\section*{Borrmann transmission through thick silicon: which way does it change, and by how much?}

\textbf{Question.} I have a perfect silicon slab, 1.5 mm thick, with $(11\bar2)$ faces. It is set exactly to the 111 reflection of Cu K$\alpha$ in symmetric Laue geometry, so the reflecting planes stand perpendicular to the faces. The slab is at 300 K, and the beam is $\sigma$-polarised (electric field normal to the plane of incidence). Let $T$ be the power leaving in the forward and diffracted beams together, divided by the incident power. How does $T$ respond if I change one thing at a time?
\begin{enumerate}
\item The thickness becomes 2.0 mm.
\item The polarisation becomes $\pi$ (field in the plane of incidence).
\item The reflection becomes $2\bar20$.
\item The temperature becomes 600 K.
\item A planar fault parallel to the faces shifts everything below it by half a spacing of the reflecting planes.
\end{enumerate}

\textbf{Answer.} The first four changes follow from one formula for $T$; the fifth follows from the same wave equations with a sign change at the fault. I derive the formula first, then predict each sign before calculating the size.

\subsection*{The two wave fields}

Take fields varying as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, so that a positive imaginary susceptibility $\chi''$ means absorption. Let $z$ be the depth, $K=2\pi/\lambda$, $\theta$ the Bragg angle and $\mathbf h$ the reciprocal-lattice vector, with $|\mathbf h|=2\pi/d$. Put the origin at an inversion centre, so $\chi_{-h}=\chi_h$. For two plane waves, $|\chi|\ll1$ and no reflection at the faces, the wave equation gives
\begin{equation}
\frac{dD_0}{dz}=\frac{iK}{2\cos\theta}\left(\chi_0D_0+C\chi_hD_h\right),\qquad
\frac{dD_h}{dz}=\frac{iK}{2\cos\theta}\left(\chi_0D_h+C\chi_hD_0\right).
\end{equation}
Here $C=1$ for $\sigma$ and $C=\cos2\theta$ for $\pi$ polarisation; $C$ is positive for the angles used below. The combinations $D_\pm=D_0\pm D_h$ decouple. With $\mu=K\chi_0''$ and $\varepsilon=|\chi_h''|/\chi_0''$, their intensities decay with the coefficients
\begin{equation}
\frac{\mu}{\cos\theta}(1-C\varepsilon)\quad\text{and}\quad\frac{\mu}{\cos\theta}(1+C\varepsilon).
\end{equation}
At entry $D_0=1$ and $D_h=0$, so both fields start equally strong. Since $|D_0|^2+|D_h|^2=\tfrac12(|D_+|^2+|D_-|^2)$, their interference cancels from the total:
\begin{equation}
T=e^{-a}\cosh(C\varepsilon a),\qquad a=\frac{\mu t}{\cos\theta}.
\end{equation}
Without coupling, $T$ would be $e^{-a}$; the factor $\cosh(C\varepsilon a)$ is the Borrmann gain. When $2C\varepsilon a\gg1$, the weakly absorbed field alone matters and
\begin{equation}
T\simeq\tfrac12\,e^{-a(1-C\varepsilon)} .
\end{equation}

\subsection*{What sets $\varepsilon$}

Treat each atom as a point absorber that vibrates harmonically, with mean square displacement $u^2$ along $\mathbf h$. In the diamond structure, with Miller indices $h,k,l$ all odd, or all even with $h+k+l$ a multiple of four,
\begin{equation}
\varepsilon=\left|\cos\frac{\pi(h+k+l)}{4}\right|e^{-M},\qquad M=\frac{2\pi^2u^2}{d^2}.
\end{equation}
The cosine has magnitude $1/\sqrt2$ for 111 and 1 for $2\bar20$. For the vibrations I use a Debye spectrum:
\begin{equation}
u^2=\frac{3\hbar^2}{2mk_B\Theta}\int_0^1 y\coth\!\left(\frac{y\Theta}{2T_s}\right)dy ,
\end{equation}
where $T_s$ is the slab temperature, $m$ = 28.1 amu the atomic mass and $\Theta$ = 645 K the Debye temperature, a compiled value for silicon (Råsander 2015).

The remaining parameters are assumed: wavelength 0.154 nm, cubic lattice parameter 0.543 nm and $\mu$ = 14 mm$^{-1}$. The numbers below therefore belong to this model slab.

For the starting condition, $a$ = 21.7 and $\varepsilon$ = 0.701. Then $2\varepsilon a$ = 30.4, so the thick-slab form applies, and $T$ = 0.0772\%. The exponent $a(1-\varepsilon)$ is 6.47.

\subsection*{1. Thicker slab}

\emph{Reasoning.} The surviving field is still absorbed, so $T$ must fall. It is absorbed less than an uncoupled wave, so the gain must rise.

\emph{Calculation.} The added thickness $\Delta t$ multiplies $T$ by
\begin{equation}
\exp\!\left[-\frac{\mu\,\Delta t}{\cos\theta}(1-\varepsilon)\right].
\end{equation}
This factor is 0.116. Meanwhile the gain $T/e^{-a}$ rises by a factor of 158.

\subsection*{2. From $\sigma$ to $\pi$ polarisation}

\emph{Reasoning.} The factor $C$ drops from 1 to $\cos2\theta$. The coupling weakens, the surviving field absorbs more strongly, and $T$ falls. The large product $\varepsilon a$ amplifies the change in $C$.

\emph{Calculation.} Here $\cos2\theta$ = 0.879. The exponent grows by
\begin{equation}
\varepsilon a(1-\cos2\theta)=2\varepsilon a\sin^2\theta .
\end{equation}
That is 1.83, and $T$ is multiplied by 0.160.

\subsection*{3. From 111 to $2\bar20$}

Both sets of planes are perpendicular to the $(11\bar2)$ faces. Turn the slab by a right angle about its normal and set the new Bragg angle; keep the beam $\sigma$-polarised.

\emph{Reasoning.} Three things change. The larger Bragg angle lengthens the path, which lowers $T$. The smaller spacing increases $M$, which also lowers $T$. But the structural factor in $\varepsilon$ rises from $1/\sqrt2$ to 1. With atoms at rest this would make $1-\varepsilon$ vanish, whatever the path length. As long as $M$ remains small, $T$ must rise steeply.

\emph{Calculation.} With $M$ = 0.0225, $\varepsilon$ becomes 0.978. Although $a$ grows to 22.9, the exponent $a(1-\varepsilon)$ shrinks to 0.509. The transmission rises to 30.1\%, a factor of 389.

The plot below shows $T$ against thickness for the first three changes, with the slab at 300 K and $\mu$ = 14 mm$^{-1}$. In thick slabs each curve becomes a straight line on the logarithmic scale: the 111 line is steeper for $\pi$ than for $\sigma$ polarisation, while the $2\bar20$ line falls only gently. The gaps between the curves therefore widen with thickness.

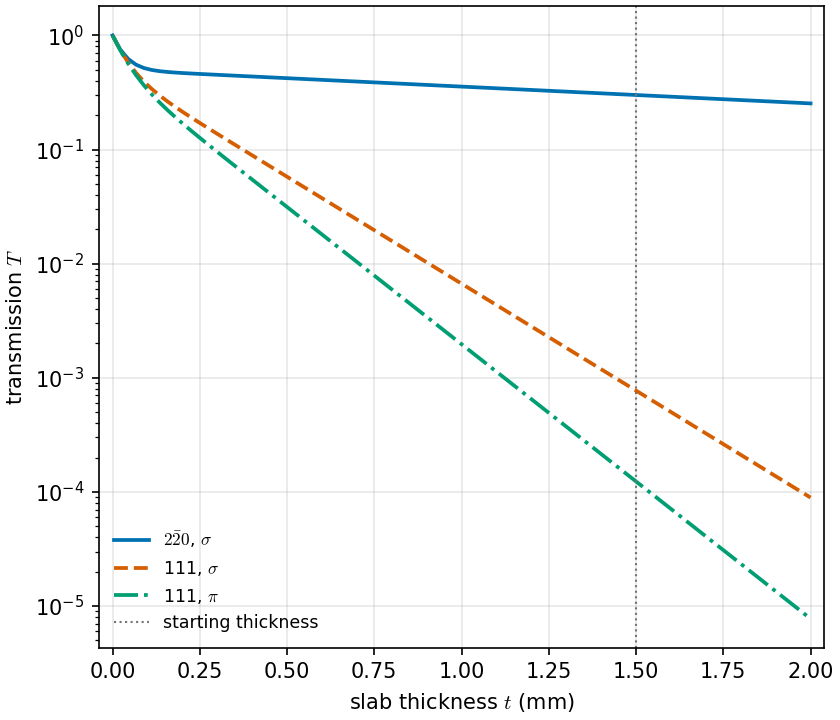

\subsection*{4. Hotter slab}

Hold the lattice parameter, $\mu$ and $t$ fixed, so that vibration is the one thing that changes.

\emph{Reasoning.} Larger vibrations increase $M$, and so reduce the factor $e^{-M}$ in $\varepsilon$. Thus $\varepsilon$ falls, and so does $T$.

\emph{Calculation.} For 111, $\varepsilon$ falls from 0.7012 to 0.6962, and $T$ is multiplied by 0.899. For $2\bar20$ the same heating multiplies $T$ by 0.659. The relative loss is larger there because $M\propto1/d^2$ and the structural factor is larger, as is $a$.

\subsection*{5. A half-spacing fault}

\emph{Reasoning.} A displacement $\mathbf R$ of the lower crystal turns $\chi_h$ into $\chi_he^{-i\mathbf h\cdot\mathbf R}$. For half a spacing, $\mathbf h\cdot\mathbf R=\pi$, so $\chi_h$ changes sign. The weakly absorbed field above the fault becomes the strongly absorbed field below it, and vice versa. $T$ falls, most of all when the fault lies at mid-depth: each field then spends half its path with each coefficient, and no gain remains.

\emph{Calculation.} For a fault at depth $z_f$,
\begin{equation}
T_f=e^{-a}\cosh\!\left[C\varepsilon a\left(1-\frac{2z_f}{t}\right)\right].
\end{equation}
At a depth of 0.1 mm, $T$ is multiplied by 0.132. At mid-depth it falls by 6.3 powers of ten. The formula is unchanged under $z_f\to t-z_f$, so a fault equally far from the exit face has the same effect.

This also locates the shadow. In each wave field $|D_0|=|D_h|$, so the energy flows at angles $\pm\theta$ to the planes add up to a flow along the planes, perpendicular to the faces. In ray optics, a fault covering part of the slab therefore darkens the exit face directly beneath it.